\section*{Hole injection needed to suppress current collapse}

A transistor with a two-dimensional electron gas loses channel electrons when traps near the channel fill with electrons during off-state stress. The on-resistance read after the stress is then higher than that of the fresh device. A p-GaN region placed beside the ohmic drain contact, and tied to it, can inject holes that empty these traps. The derivation below finds the hole flux that keeps the rise of on-resistance within a chosen limit.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The traps have one level and hold at most one electron each. They are neutral when empty and negative when filled. The occupancy $f$ is the fraction that is filled, so $0\le f\le 1$.
\item Electrons and holes reach the same traps. Capturing an electron fills an empty trap, and capturing a hole empties a filled one.
\item Thermal emission from the traps is left out in Sections 2 to 7 and restored in Section 8.
\item The flux $F$ of a carrier type is its density times its mean speed. It counts motion in all directions and is positive. The elementary charge is $q>0$, and current densities $J_n$ and $J_p$ are magnitudes.
\end{enumerate}

\subsection*{2. Capture rates}

Let $\sigma_n(v)$ be the cross-section of an empty trap for an electron of speed $v$. In a short time $dt$, such an electron is captured if the trap lies in the volume $\sigma_n(v)\,v\,dt$ that it sweeps. With electron density $n$, the probability that an empty trap captures an electron in $dt$ is $n\langle\sigma_n v\rangle\,dt$, where the brackets denote the mean over the electrons. Define
\begin{equation}
F_n=n\langle v\rangle,\qquad s_n=\frac{\langle\sigma_n v\rangle}{\langle v\rangle}.
\end{equation}
The capture probability per unit time is then $s_nF_n$. The same argument for holes and filled traps gives $s_pF_p$. Write
\begin{equation}
a=s_nF_n,\qquad b=s_pF_p .
\label{eq:ab}
\end{equation}
A fraction $1-f$ of the traps can take an electron and a fraction $f$ can take a hole. The balance is therefore
\begin{equation}
\frac{df}{dt}=a(1-f)-bf .
\label{eq:rate}
\end{equation}

\subsection*{3. Steady occupancy and the flux bound}

For constant $a$ and $b$ with $a+b>0$, equation \eqref{eq:rate} is linear. Its solution from the initial value $f_0$ is
\begin{equation}
f(t)=f_\infty+(f_0-f_\infty)e^{-(a+b)t},\qquad
f_\infty=\frac{s_nF_n}{s_nF_n+s_pF_p}.
\label{eq:sol}
\end{equation}
The exponential decays, so $f$ tends to $f_\infty$ from any starting value.

Now require $f_\infty\le f_m$, with $0<f_m<1$ and $F_n>0$. The denominator of $f_\infty$ is positive, so multiplying by it keeps the direction of the inequality:
\begin{equation}
s_nF_n\le f_m s_nF_n+f_m s_pF_p .
\end{equation}
Collecting the electron terms gives
\begin{equation}
(1-f_m)\,s_nF_n\le f_m\,s_pF_p .
\label{eq:collect}
\end{equation}
Division by the positive quantity $f_m s_pF_n$ yields the hole-injection requirement:
\begin{equation}
\boxed{\;\frac{F_p}{F_n}\ \ge\ \frac{s_n}{s_p}\,\frac{1-f_m}{f_m}\;}
\label{eq:bound}
\end{equation}
Each step can be reversed, so \eqref{eq:bound} is both necessary and sufficient for $f_\infty\le f_m$. The requirement concerns a ratio: at fixed $s_n/s_p$ and $f_m$, if the electron flux doubles, the minimum hole flux doubles too.

\subsection*{4. Fluxes that change during the stress}

During switching, $a$ and $b$ depend on time. Suppose \eqref{eq:bound} holds at every instant in the form \eqref{eq:collect}, and the stress begins with $f(0)\le f_m$. Let $g=f-f_m$. Substituting $f=f_m+g$ in \eqref{eq:rate} gives
\begin{equation}
\frac{dg}{dt}=-(a+b)g-h,\qquad h=b f_m-a(1-f_m)\ge 0 .
\end{equation}
With $\Lambda(t)=\int_0^t(a+b)\,dt'$, multiplication by $e^{\Lambda}$ turns the left side and the first term on the right into one derivative:
\begin{equation}
\frac{d}{dt}\left(g e^{\Lambda}\right)=-h e^{\Lambda}.
\end{equation}
Integration gives
\begin{equation}
g(t)=e^{-\Lambda(t)}\left[g(0)-\int_0^t h(t')e^{\Lambda(t')}dt'\right]\le 0 .
\label{eq:g}
\end{equation}
Hence $f(t)\le f_m$ throughout the stress. The design rule is to meet the flux ratio at each instant at which electrons reach the traps. A ratio met on average over the cycle does not satisfy the premise of this proof.

\subsection*{5. The occupancy limit from the allowed resistance rise}

The limit $f_m$ follows from the device specification. Consider a channel segment near the drain with uniform trap sheet density $N_t$. In the fresh device the traps are empty and the channel sheet density is $n_0$. Assume that the stressed device, at the moment of reading, differs from the fresh one in two charges alone: the trapped electrons and the channel electrons of the segment. Assume also that the total charge of the segment is the same in both cases. Each trapped electron then removes one channel electron:
\begin{equation}
n_s=n_0-N_tf .
\end{equation}

At fixed mobility and geometry, the segment resistance is proportional to $1/n_s$. Let the segment contribute a fraction $\theta$ of the fresh on-resistance $R_0$, and let the remainder be unchanged by the stress. For $N_tf<n_0$ the resistance $R$ after stress obeys
\begin{equation}
\frac{R}{R_0}=1-\theta+\frac{\theta}{1-x},\qquad x=\frac{N_tf}{n_0}.
\label{eq:R}
\end{equation}
Let the specification be $R/R_0\le 1+\delta$ with $\delta>0$. Subtracting 1 from both sides gives
\begin{equation}
\frac{\theta x}{1-x}\le\delta
\quad\Longrightarrow\quad
\theta x\le\delta-\delta x
\quad\Longrightarrow\quad
x\le\frac{\delta}{\theta+\delta}.
\end{equation}
The largest permitted occupancy is therefore
\begin{equation}
f_m=\frac{n_0}{N_t}\,\frac{\delta}{\theta+\delta}.
\label{eq:fm}
\end{equation}
If this expression is 1 or more, even completely filled traps meet the specification and no holes are needed. Otherwise, inserting \eqref{eq:fm} in \eqref{eq:bound} gives the requirement in device quantities:
\begin{equation}
\frac{F_p}{F_n}\ge\frac{s_n}{s_p}\left[\frac{N_t}{n_0}\left(1+\frac{\theta}{\delta}\right)-1\right].
\label{eq:device}
\end{equation}
A higher trap density or a tighter specification raises the bracket. A larger hole cross-section lowers the flux ratio in inverse proportion.

If the fluxes vary along the segment, the bound can be imposed at each point. Then $f\le f_m$ at each point. The local resistance increases with $f$, so the sum over the segment also stays within the specification.

\subsection*{6. From flux to injected current}

A net current counts directed motion, while $F$ counts all motion. Let $\kappa_n$ be the magnitude of the mean electron velocity divided by the mean electron speed, and define $\kappa_p$ likewise for holes. For nonzero currents,
\begin{equation}
J_n=q\kappa_nF_n,\qquad J_p=q\kappa_pF_p,\qquad 0<\kappa_n,\kappa_p\le 1 .
\label{eq:J}
\end{equation}
Some injected holes may recombine or spread out before they reach the traps. Let $\eta$ be the hole current density at the traps divided by the hole current density $J_{\mathrm{inj}}$ leaving the p-GaN region. Then $J_p=\eta J_{\mathrm{inj}}$, and \eqref{eq:bound} becomes
\begin{equation}
J_{\mathrm{inj}}\ge\frac{1}{\eta}\,\frac{\kappa_p}{\kappa_n}\,
\frac{s_n}{s_p}\,\frac{1-f_m}{f_m}\,J_n .
\label{eq:Jinj}
\end{equation}
Here $J_n$ is the electron current density at the traps. It is not the drain terminal current divided by a contact area.

\subsection*{7. Recovery of traps that are already full}

The bound keeps a low occupancy low. Emptying filled traps in a finite time requires a margin. Let the electron flux be constant, let $f_0=1$, and let the hole flux be $M>1$ times the minimum. With
\begin{equation}
k=\frac{1-f_m}{f_m},\qquad b=Mka,\qquad f_\infty=\frac{1}{1+Mk},
\end{equation}
setting $f(t_M)=f_m$ in \eqref{eq:sol} gives
\begin{equation}
e^{(a+b)t_M}=\frac{1-f_\infty}{f_m-f_\infty}.
\end{equation}
Since $f_m=1/(1+k)$, the two differences are
\begin{equation}
1-f_\infty=\frac{Mk}{1+Mk},\qquad
f_m-f_\infty=\frac{(M-1)k}{(1+k)(1+Mk)} .
\end{equation}
Their quotient is $M(1+k)/(M-1)=M/[(M-1)f_m]$, so
\begin{equation}
t_M=\frac{1}{s_nF_n(1+Mk)}\ln\frac{M}{(M-1)f_m}.
\label{eq:tM}
\end{equation}
As $M$ approaches 1 from above, the logarithm grows without limit. A hole flux at the bare minimum therefore does not bring full traps to $f_m$ in any finite time.

\subsection*{8. Thermal emission restored}

Let a filled trap emit its electron to the conduction band at rate $e_n$. Let an empty trap take an electron from the valence band, which is the emission of a hole, at rate $e_p$. The balance becomes
\begin{equation}
\frac{df}{dt}=(a+e_p)(1-f)-(b+e_n)f .
\end{equation}
This has the form of \eqref{eq:rate} with $a$ replaced by $a+e_p$ and $b$ by $b+e_n$. The steady condition $f_\infty\le f_m$ is thus $b+e_n\ge k(a+e_p)$, or
\begin{equation}
\frac{F_p}{F_n}\ge\frac{s_n}{s_p}\left[k\left(1+\frac{e_p}{a}\right)-\frac{e_n}{a}\right].
\label{eq:emission}
\end{equation}
Electron emission relaxes the requirement, and hole emission tightens it. For a level at energy $E_n$ below the conduction-band edge in a material of band gap $E_g$, take the thermally activated rates
\begin{equation}
e_n=\nu e^{-E_n/k_BT},\qquad e_p=\nu e^{-(E_g-E_n)/k_BT},
\label{eq:e}
\end{equation}
with a common prefactor $\nu$, the Boltzmann constant $k_B$ and the temperature $T$.

\subsection*{9. Numerical illustration: a p-GaN drain region}

Consider a model GaN transistor at 300 K with a p-GaN region beside its ohmic drain contact. The specification is $\delta=$ 0.1. The model parameters in the following table are all assumed.

\begin{center}
\begin{tabular}{ll}
\hline
Assumed parameter & Value\\
\hline
Fresh channel density $n_0$ & 9 × 10¹² cm$^{-2}$\\
Trap density $N_t$ & 4 × 10¹² cm$^{-2}$\\
Resistance fraction $\theta$ & 0.5\\
Electron cross-section $s_n$ & 10⁻¹⁵ cm$^2$\\
Hole cross-section $s_p$ & 10⁻¹⁴ cm$^2$\\
Electron current density $J_n$ at the traps & 10⁻³ A\,cm$^{-2}$\\
Directed fraction $\kappa_n=\kappa_p$ & 0.5\\
Hole delivery ratio $\eta$ & 0.25\\
Flux margin $M$ & 2\\
Trap depth $E_n$ & 0.9 eV\\
Emission prefactor $\nu$ & 10¹² s$^{-1}$\\
\hline
\end{tabular}
\end{center}

\textbf{Collapse without holes.} With $F_p=0$, equation \eqref{eq:sol} gives $f_\infty=1$. Equation \eqref{eq:R} then gives $R/R_0=$ 1.40, which violates the specification.

\textbf{Occupancy limit.} Equation \eqref{eq:fm} gives $f_m=$ 0.375. This is below 1, so holes are needed.

\textbf{Flux requirement.} Equation \eqref{eq:bound} gives a minimum $F_p/F_n$ of 0.167. From \eqref{eq:J}, the electron flux is 1.25 × 10¹⁶ cm$^{-2}$\,s$^{-1}$, so the minimum hole flux at the traps is 2.08 × 10¹⁵ cm$^{-2}$\,s$^{-1}$.

\textbf{Injected current.} The corresponding hole current density at the traps is 1.67 × 10⁻⁴ A\,cm$^{-2}$. After division by $\eta$, the p-GaN region must inject at least 6.67 × 10⁻⁴ A\,cm$^{-2}$. With the margin $M$, the injected current density is 0.00133 A\,cm$^{-2}$.

\textbf{Result with margin.} The steady occupancy falls to 0.231, and \eqref{eq:R} gives $R/R_0=$ 1.06, within the specification. Starting from full traps, \eqref{eq:tM} gives a time of 30.9 ms to reach $f_m$.

The steady on-resistance after stress is compared with the specified limit $1+\delta$ in the figure, as a function of the flux ratio $F_p/F_n$ at $\delta=$ 0.1, with $n_0$, $N_t$, $\theta$, $s_n$ and $s_p$ fixed at their table values and thermal emission left out. The curve falls from 1.40 without holes and meets the limit at the minimum flux ratio of 0.167. It flattens as the hole flux grows, so doubling the minimum flux lowers $R/R_0$ by much less than the first holes up to that minimum do.

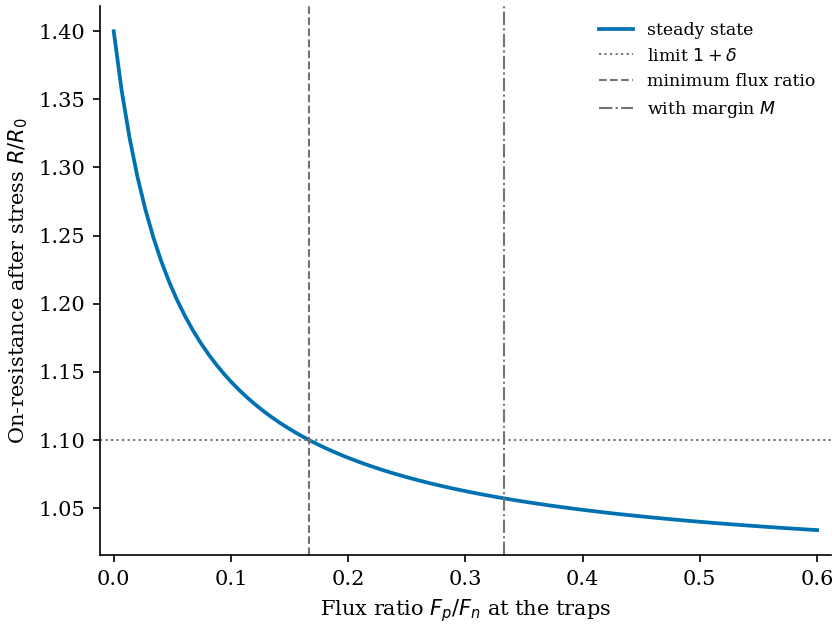

\textbf{Check on emission.} The compiled band gap of wurtzite GaN is 3.44 eV at 300 K (Wing, 2021). Equation \eqref{eq:e} gives $e_n=$ 7.60 × 10⁻⁴ s$^{-1}$ and $e_p=$ 2.14 × 10⁻³¹ s$^{-1}$, against an electron capture rate $a$ of 12.5 s$^{-1}$. According to \eqref{eq:emission}, emission lowers the required flux ratio by a relative amount of 3.7 × 10⁻⁵. For this model, the p-GaN drain region must therefore deliver at least 0.167 holes to the traps per electron arriving there, with arrivals counted as fluxes.